# Quadratic Jahn–Teller warping: limits and scaling of the barrier and the tunnelling splitting

## Model and conventions

An orbital doublet of a centre with $C_{3v}$ symmetry couples to one degenerate vibration $Q_x+iQ_y=\rho e^{i\phi}$ of effective mass $M$ and force constant $w$. The model has no spin–orbit, spin–spin or strain terms, so the same levels hold for each spin component of a $^3E$ term.

The orbital basis is $|\pm\rangle=(|x\rangle\pm i|y\rangle)/\sqrt2$, with $|x\rangle$ even and $|y\rangle$ odd under the mirror $y\to-y$. The mirror therefore sends $\phi\to-\phi$ and exchanges $|+\rangle$ and $|-\rangle$. In this basis

$$H=\frac{P^2}{2M}+\frac{w\rho^2}{2}+\begin{pmatrix}0&c\\c^*&0\end{pmatrix},\qquad c=k\rho e^{i\phi}+\frac g2\rho^2e^{-2i\phi}.$$

Vibronic doublets are called $E$. Singlets are $A_1$ if even and $A_2$ if odd under the mirror. The gap $\Delta$ is the energy of the lowest singlet minus that of the lowest doublet.

We take $k>0$ and $0\le g<w$. The other signs follow from two transformations. The shift $\phi\to\phi+\pi$ reverses $k$ alone. Conjugation with $\sigma_z=\mathrm{diag}(1,-1)$ reverses both $k$ and $g$, and $\sigma_z$ anticommutes with the mirror. Reversing $g$ thus keeps the energies and exchanges the labels $A_1$ and $A_2$.

## Dimensional analysis

The five quantities $\hbar,M,w,k,g$ involve three dimensions, which leaves two pure numbers. The oscillator supplies the frequency $\omega=\sqrt{w/M}$ and the length $\ell=\sqrt{\hbar/M\omega}$. The linear coupling supplies the length $\rho_0=k/w$ and the energy $E_{JT}=k^2/2w$. We choose

$$\lambda=\frac{E_{JT}}{\hbar\omega},\qquad \gamma=\frac gw,$$

and abbreviate $\kappa=\rho_0/\ell=\sqrt{2\lambda}$. With $r=\rho/\ell$,

$$\frac{H}{\hbar\omega}=-\frac12\nabla^2+\frac{r^2}{2}+\begin{pmatrix}0&\tilde c\\\tilde c^*&0\end{pmatrix},\qquad \tilde c=\kappa re^{i\phi}+\frac\gamma2r^2e^{-2i\phi}.$$

Hence $\Delta$ is $\hbar\omega$ times a function of $\lambda$ and $\gamma$. Energies on the adiabatic surface contain neither $\hbar$ nor $M$, so they are $E_{JT}$ times functions of $\gamma$.

## The surface and its dependence on $\gamma$

The adiabatic energies are $w\rho^2/2\pm|c|$:

$$U_\pm=\frac{w\rho^2}{2}\pm\sqrt{k^2\rho^2+kg\rho^3\cos3\phi+\frac{g^2\rho^4}{4}}.$$

For $g=0$ the lower sheet has a circular trough of radius $\rho_0$ and depth $E_{JT}$. For $g>0$, stationarity in $\phi$ requires $\cos3\phi=\pm1$. On these rays

$$U_-=\frac{(w\mp g)\rho^2}{2}-k\rho,\qquad \frac1{\rho^2}\frac{\partial^2U_-}{\partial\phi^2}=\pm\frac{9kg}{2k\pm g\rho},$$

where the lower signs hold for $\rho<2k/g$. Beyond that radius, on the rays $\cos3\phi=-1$, $U_-=(w-g)\rho^2/2+k\rho$ rises monotonically. Setting the radial derivative to zero gives six stationary points.

| | Three minima | Three saddles |
|---|---|---|
| Angle | $0,\ 2\pi/3,\ 4\pi/3$ | $\pi/3,\ \pi,\ 5\pi/3$ |
| Radius | $k/(w-g)$ | $k/(w+g)$ |
| Energy | $-k^2/[2(w-g)]$ | $-k^2/[2(w+g)]$ |
| Radial curvature | $w-g$ | $w+g$ |
| Tangential curvature | $9g(w-g)/(2w-g)$ | $-9g(w+g)/(2w+g)$ |

The pseudorotation barrier is the difference of the two energies:

$$B=\frac{k^2g}{w^2-g^2}=E_{JT}\,\frac{2\gamma}{1-\gamma^2}.$$

The curvatures at a minimum give the radial and tangential frequencies

$$\omega_r=\omega\sqrt{1-\gamma},\qquad \omega_\phi=3\omega\sqrt{\frac{\gamma(1-\gamma)}{2-\gamma}}.$$

**Small $\gamma$.** The radii are $\rho_0(1\pm\gamma+\dots)$, and

$$B=2\gamma E_{JT}(1+\gamma^2+\dots),\qquad \omega_\phi=3\omega\sqrt{\gamma/2}\,(1-\gamma/4+\dots).$$

**$\gamma$ near 1.** With $\delta=1-\gamma$ the minima recede to $\rho_0/\delta$, and

$$B=E_{JT}\left(\frac1\delta-\frac12+\dots\right),\qquad \omega_r=\omega\sqrt\delta,\qquad \omega_\phi=3\omega\sqrt\delta\,(1-\delta+\dots).$$

For $\gamma\ge1$ the lower sheet is unbounded below.

**Crossovers.** Three values of $\gamma$ lie between these limits.

- At $\gamma=1/5$ the two well frequencies are equal. Below it the tangential motion is the slower one.
- At $\gamma=\sqrt2-1$ the barrier equals $E_{JT}$.
- At $\gamma=2/3$ the radius of the minima reaches $2k/g$. At that radius $c$ vanishes on the three rays $\cos3\phi=-1$, giving three conical intersections besides the one at the origin.

The last crossover fixes a boundary condition. With $\eta=\arg c$, the lower electronic state is

$$u=\frac{e^{i\eta/2}|+\rangle-e^{-i\eta/2}|-\rangle}{\sqrt2}.$$

Around a circle with $\rho<2k/g$ the linear term of $c$ is the larger, $\eta$ advances by $2\pi$, and $u$ changes sign. Around a larger circle $\eta$ advances by $-4\pi$ and $u$ returns to itself. A single-valued total wavefunction thus needs an antiperiodic nuclear factor on the circle through the minima when $\gamma<2/3$.

## What remains of angular momentum

Let $m$ be the vibrational angular momentum in units of $\hbar$. The linear term turns $|m;-\rangle$ into $|m+1;+\rangle$, so it conserves the half-odd number $j=m-\sigma_z/2$. The quadratic term turns $|m;-\rangle$ into $|m-2;+\rangle$ and changes $j$ by 3. With warping, the conserved label is therefore $2j \bmod 3$.

The mirror reverses $j$. It exchanges residue 1 ($j=1/2,-5/2,7/2,\dots$) with residue 2, and these two classes form the $E$ doublets. It maps residue 0 ($j=\pm3/2,\pm9/2,\dots$) onto itself, so each such pair separates into $A_1+A_2$.

## Weak coupling: $\lambda\ll1$, $\gamma\ll1$

The unperturbed states $|n,m;\pm\rangle$ have energy $n+1$ in units of $\hbar\omega$. We write $re^{i\phi}=a_+^\dagger+a_-$, where $a_\pm$ remove quanta of angular momentum $\pm1$. Three matrix elements then set the gap.

1. The ground state $|0,0;-\rangle$ couples to $|1,1;+\rangle$ with element $\kappa$ and shifts by $-\kappa^2$.
2. The $j=3/2$ state $|1,1;-\rangle$ couples to $|2,2;+\rangle$ with element $\sqrt2\kappa$ and shifts by $-2\kappa^2$.
3. The quadratic term joins $|1,1;-\rangle$ to its partner $|1,-1;+\rangle$ with element $\gamma\langle r^2\rangle/2=\gamma$. The odd combination, $A_2$, goes down by $\gamma$ and $A_1$ goes up by $\gamma$.

Writing $\varepsilon$ for level energies, we have to first order in $\lambda$ and $\gamma$

$$\Delta=\hbar\omega\,(1-2\lambda-\gamma),\qquad \varepsilon_{A_1}-\varepsilon_{A_2}=2\gamma\hbar\omega.$$

## Strong coupling without warping: $\lambda\gg1$, $\gamma=0$

Here $\eta=\phi$, and the state on the lower sheet is $r^{-1/2}f(r)\,e^{ij\phi}u$. The angular kinetic energy is $(j^2+1/4)/2r^2$, and the factor $r^{-1/2}$ contributes $-1/8r^2$. The function $f$ therefore moves in the potential

$$-\lambda+\frac{(r-\kappa)^2}{2}+\frac{j^2}{2r^2}.$$

In the radial ground state $\langle(r-\kappa)^2\rangle=1/2$, so $\langle r^{-2}\rangle=\kappa^{-2}(1+3/2\kappa^2+\dots)$. The centrifugal force $j^2/r^3$ acts in second order, at $\kappa^{-6}$. So does the coupling $j/2r^2$ to the upper sheet, which lies $2\kappa r$ higher. Thus

$$\frac{\varepsilon_j}{\hbar\omega}=-\lambda+\frac12+\frac{j^2}{4\lambda}\left(1+\frac3{4\lambda}\right)+O(\lambda^{-3}),\qquad \frac{\Delta}{\hbar\omega}\simeq\frac1{2\lambda}\left(1+\frac3{4\lambda}\right).$$

The weak form $1-2\lambda$ falls to zero, and the leading strong term $1/2\lambda$ rises to one, at the same coupling $\lambda=1/2$. There $\rho_0=\ell$, and we take this as the crossover in $\lambda$. The table compares $\Delta/\hbar\omega$ at $\gamma=0$ with a diagonalisation in sixty oscillator states for each $j$.

| $\lambda$ | Diagonalisation | Weak form | Strong form |
|---|---|---|---|
| 0.02 | 0.963 | 0.960 | – |
| 0.1 | 0.859 | 0.800 | – |
| 0.5 | 0.611 | 0 | 2.500 |
| 2 | 0.286 | – | 0.344 |
| 10 | 0.0538 | – | 0.0537 |

## Strong coupling with warping: the hindered rotor

Now let $\lambda\to\infty$ and $\gamma\to0$ at fixed $\gamma\lambda^2$. The rotational constant and the barrier become

$$\alpha=\frac{\hbar^2}{2M\rho_0^2}=\frac{\hbar\omega}{4\lambda},\qquad B_0=2\gamma E_{JT}.$$

Both are of order $\hbar\omega/\lambda$, so the radial motion stays in its ground state at $\rho_0$. The quadratic term, averaged over $u$, is $-(g/2)\rho_0^2\cos3\phi$. The angular factor $\chi$ then obeys

$$H_{\rm rot}=-\alpha\frac{d^2}{d\phi^2}-\frac{B_0}{2}\cos3\phi,\qquad \chi(\phi+2\pi)=-\chi(\phi).$$

The two parameters have merged into one:

$$q=\frac{B_0}{9\alpha}=\frac89\gamma\lambda^2.$$

### Nearly free rotation: $q\ll1$

The cosine joins $j$ to $j\pm3$ with element $-9q\alpha/4$. The level $j=1/2$ is pushed down by $j=-5/2$ and $7/2$, which lie $6\alpha$ and $12\alpha$ above it. The pair $j=\pm3/2$ splits in first order and is pushed down by $j=\pm9/2$, which lies $18\alpha$ above. To second order,

$$\frac{\varepsilon_E}{\alpha}=\frac14-\frac{81}{64}q^2,\qquad \frac{\varepsilon_A}{\alpha}=\frac94\mp\frac94q-\frac9{32}q^2.$$

The lower singlet has $\chi=\cos(3\phi/2)$. Since $u$ is odd under the mirror, it is $A_2$. Therefore

$$\Delta=\alpha\left(2-\frac94q+\frac{63}{64}q^2+\dots\right),\qquad \varepsilon_{A_1}-\varepsilon_{A_2}\simeq\frac{B_0}{2}.$$

### Tunnelling: $q\gg1$

Keep one localised state in each well, with element $-\Gamma$ between neighbours and $\Gamma>0$. Antiperiodicity reverses the sign on the link that closes the ring:

$$H_3=\begin{pmatrix}0&-\Gamma&\Gamma\\-\Gamma&0&-\Gamma\\\Gamma&-\Gamma&0\end{pmatrix}.$$

The eigenvalues are $-2\Gamma\cos(2\pi j/3)$, which gives $-\Gamma$ for $j=\pm1/2$ and $2\Gamma$ for $j=3/2$. The singlet has amplitudes $(1,-1,1)$, the signs of $\cos(3\phi/2)$, and is again $A_2$. The doublet lies below it by

$$\Delta=3\Gamma.$$

A periodic ring would have integer $j$, with the singlet at $-2\Gamma$ and the doublet at $\Gamma$. The sign change of $u$ thus decides the order.

Measured from a minimum, the potential is $B_0\sin^2(3\phi/2)$. The tunnelling action in units of $\hbar$ is

$$S=\int_0^{2\pi/3}\sqrt{\frac{B_0}{\alpha}}\,\sin\frac{3\phi}{2}\,d\phi=4\sqrt q=\frac{8\sqrt2}{3}\lambda\sqrt\gamma.$$

For the prefactor, put $\theta=3\phi/2$ and $\varepsilon=9\alpha a/4$. This gives Mathieu's equation $\chi''+(a+2q\cos2\theta)\chi=0$. By the standard large-$q$ expansion, its lowest band has a width in $a$ of

$$W=32\sqrt{\frac2\pi}\,q^{3/4}e^{-4\sqrt q}\left(1-\frac{7}{32\sqrt q}+\dots\right).$$

The same band is $-2\Gamma\cos(2\pi j/3)$ with $j$ continuous, so $4\Gamma=9\alpha W/4$ and

$$\Delta=3\Gamma=54\sqrt{\frac2\pi}\;\alpha\,q^{3/4}e^{-4\sqrt q}\left(1-\frac{7}{32\sqrt q}+\dots\right).$$

### Crossover to localisation

We call the wells localising when $B$ exceeds the tangential zero-point energy $\hbar\omega_\phi/2$. The two are equal at

$$\lambda_\times=\frac{3(1-\gamma^2)}{4\gamma}\sqrt{\frac{\gamma(1-\gamma)}{2-\gamma}}.$$

For small $\gamma$ this is $\lambda_\times\simeq3/\sqrt{32\gamma}$, or $q=1/4$. A window of nearly free rotation, $1/2\ll\lambda\ll\lambda_\times$, therefore opens as $\gamma\to0$. The table compares $\Delta/\alpha$ with a diagonalisation of $H_{\rm rot}$ in twenty-one plane waves for each residue.

Compared with this diagonalisation, the small-$q$ series holds up to about the crossover $q=1/4$, and the tunnelling form holds from about $q=1$ onward. The plot shows all three results for $\Delta/\alpha$ against $q$, the only parameter left in the rotor limit, on logarithmic axes. The gap falls smoothly from near the free-rotor value 2 into the exponential decay of the tunnelling regime.

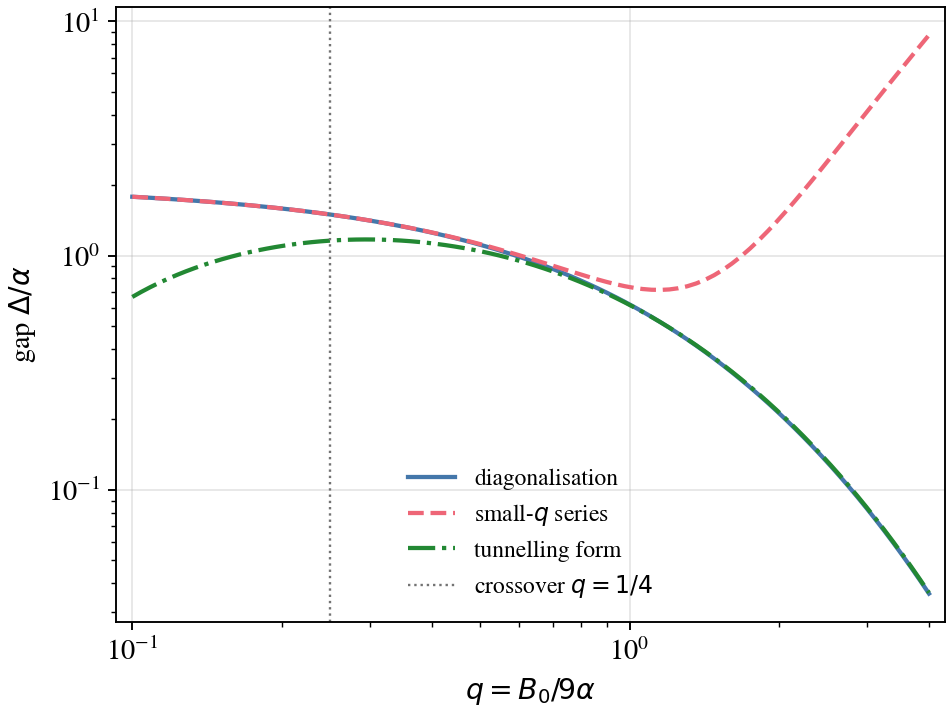

| $q$ | Diagonalisation | Small-$q$ series | Tunnelling form |
|---|---|---|---|
| 0.05 | 1.89 | 1.89 | – |
| 0.25 | 1.50 | 1.50 | 1.16 |
| 1 | 0.619 | 0.734 | 0.617 |
| 4 | 0.0361 | – | 0.0364 |
| 9 | 0.00127 | – | 0.00128 |

## Scaling with mass

At fixed $w$, $k$ and $g$, the barrier does not depend on $M$, while $\lambda\propto M^{1/2}$, $\alpha\propto M^{-1}$ and $q\propto M$. Each regime then has its own isotope exponent.

| Regime | Premises | Leading $\Delta$ | $d\ln\Delta/d\ln M$ |
|---|---|---|---|
| Oscillator | $\lambda\ll1$, $\gamma\ll1$ | $\hbar\omega$ | $-1/2$ |
| Free rotor | rotor limit, $q\ll1$ | $2\alpha=\hbar^2w^2/Mk^2$ | $-1$ |
| Tunnelling | rotor limit, $q\gg1$ | $3\Gamma$ | $-1/4-2\sqrt q$ |

## Numbers for a model of the NV excited state

We represent the excited $^3E$ state of the NV centre in diamond by $H$ with four assumed parameters: $\hbar\omega$ = 80 meV, $E_{JT}$ = 40 meV, $\gamma$ = 0.1 and $M$ = 12 amu. The results below belong to this model, not to the real centre.

| Quantity | Value |
|---|---|
| $w$ | 18.4 eV/Å² |
| $k$ | 1.21 eV/Å |
| $g$ | 1.84 eV/Å² |
| Radius of the minima | 0.0733 Å |
| Radius of the saddles | 0.0600 Å |
| Radius of the outer intersections | 1.32 Å |
| Energy of the minima | −44.4 meV |
| Energy of the saddles | −36.4 meV |
| Barrier $B$ | 8.08 meV |
| $\hbar\omega_\phi/2$ | 26.1 meV |
| $\lambda$ | 0.500 |
| $\lambda_\times$ | 1.62 |
| $q$ | 0.0222 |

The tangential zero-point energy is more than three times the barrier, so the wells do not localise. At the same $\hbar\omega$ and $\gamma$, localisation would need $E_{JT}$ above 129 meV.

The model also sits at the crossover $\lambda=1/2$, so we diagonalise $H$ itself, with ten levels for each Cartesian oscillator. The ground level is $E$. The $A_2$ level lies at $\Delta$ = 41.0 meV above it and the $A_1$ level at 56.7 meV. A basis of eight levels gives the same $\Delta$ within one percent. The two limiting forms bracket this gap: the weak-coupling form gives −8 meV and the small-$q$ rotor series gives 78.0 meV.

With $g=0$ the gap is 48.9 meV, so warping lowers it by less than a quarter. The gap exceeds four times the barrier. In this model it is a vibronic excitation set mainly by $\hbar\omega$ and the linear coupling, and the premise $q\gg1$ of $\Delta=3\Gamma$ is not met.

Raising the mass to 13 amu at fixed $w$, $k$ and $g$ gives $\Delta$ = 38.7 meV. The corresponding isotope exponent is −0.71, between the oscillator value $-1/2$ and the free-rotor value $-1$.